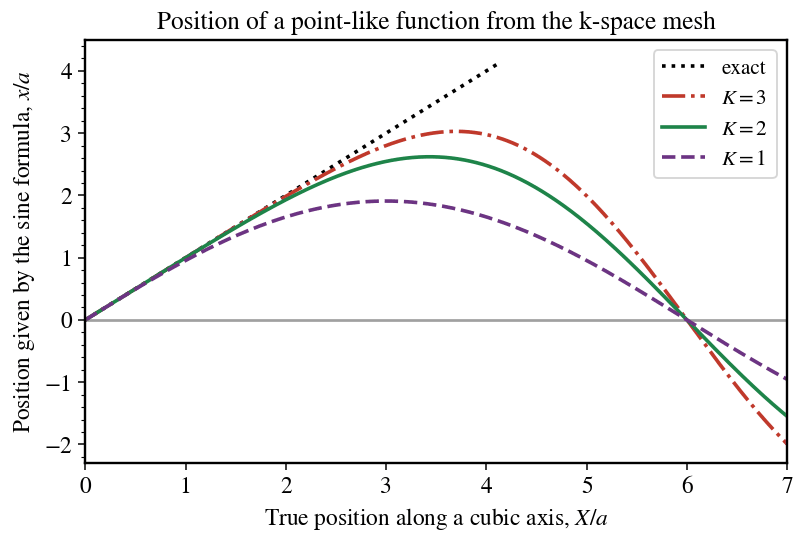

Each coloured curve was drawn for a mesh with a definite number of $k$ points, yet that number appears nowhere on the figure. It can be recovered from the curves alone.

The model is a Wannier function shrunk to a point at distance $X$ from the origin, along an axis of a simple cubic lattice with constant $a$. The Brillouin zone is sampled at $N$ points along each axis, so neighbouring points are separated by $b=2\pi/(Na)$. Overlaps between Bloch functions $n$ steps apart carry the phase $e^{-inbX}$, and the position is rebuilt from the sines of these phases. With single steps only ($K=1$),

$$x=\frac{\sin bX}{b}.$$

The formulas for $K=2$ and $K=3$ add double and triple steps, weighted so that successive error terms cancel near the origin.

**Finding $N$.** Follow the three curves down to the grey line. They cross it together, although they disagree almost everywhere before that. The reason lies in the mesh. Moving the function by $Na$ changes every phase $nbX$ by a multiple of $2\pi$, so $x$ must repeat with period $Na$. It is also odd in $X$. At half a period these two properties require $x=-x$, hence $x=0$, whatever weights are given to the sines. The common crossing therefore lies at $X/a=N/2$. Read it from the axis and double it: that is the hidden number.

The dashed curve offers an independent check. Its maximum is $x/a=1/(ba)=N/2\pi$. A height of about 1.9 gives

$$N\approx 2\pi\times1.9\approx 11.9,$$

and since $N$ is an integer, the nearest whole number should match your result from the crossing. The crossing is the sharper gauge: a reading error of 0.05 shifts $N$ by 0.1 there, but by 0.3 at the peak.

**What carries the information.** Not every feature of a curve knows about $N$. All three formulas have the form

$$\frac{x}{a}=N\,f_K\!\left(\frac{X}{Na}\right),$$

so a finer mesh enlarges the drawing equally in both directions. Lengths grow in proportion to $N$; slopes at corresponding points stay the same. At the common zero the slopes are $-1$, $-5/3$ and $-11/5$ for $K=1$, 2 and 3, on any mesh. You can see the ordering between the crossing and the right-hand edge, where the red curve falls about twice as far as the purple one. If the legend were lost, steepness at the crossing would identify $K$, while the place of the crossing would still give $N$. One parameter sets the shape, the other the size.

**Using the scaling.** Suppose the function sits at $X=7a$, the right-hand edge. Here all three formulas place it on the wrong side of the origin. How fine must the mesh be before this point lies on the rising part of the red curve? The red maximum is now near $X/a=3.7$, and it moves outward in proportion to $N$. We need

$$N>12\times\frac{7}{3.7}\approx 22.7,$$

thus at least 23 points along each axis. For $K=1$, whose maximum lies at $X/a=N/4$, the corresponding condition is $N>28$. The additional sines extend the rising branch, but only within the half-period fixed by the mesh.

Reaching the rising branch is still a weak demand. At the red maximum the formula returns about 3.0 for a true 3.7, nearly a fifth too little, and scaling preserves that relative error. For an accurate position, choose $N$ so that the point falls where the red curve still runs along the dotted line, or move the origin closer to the function.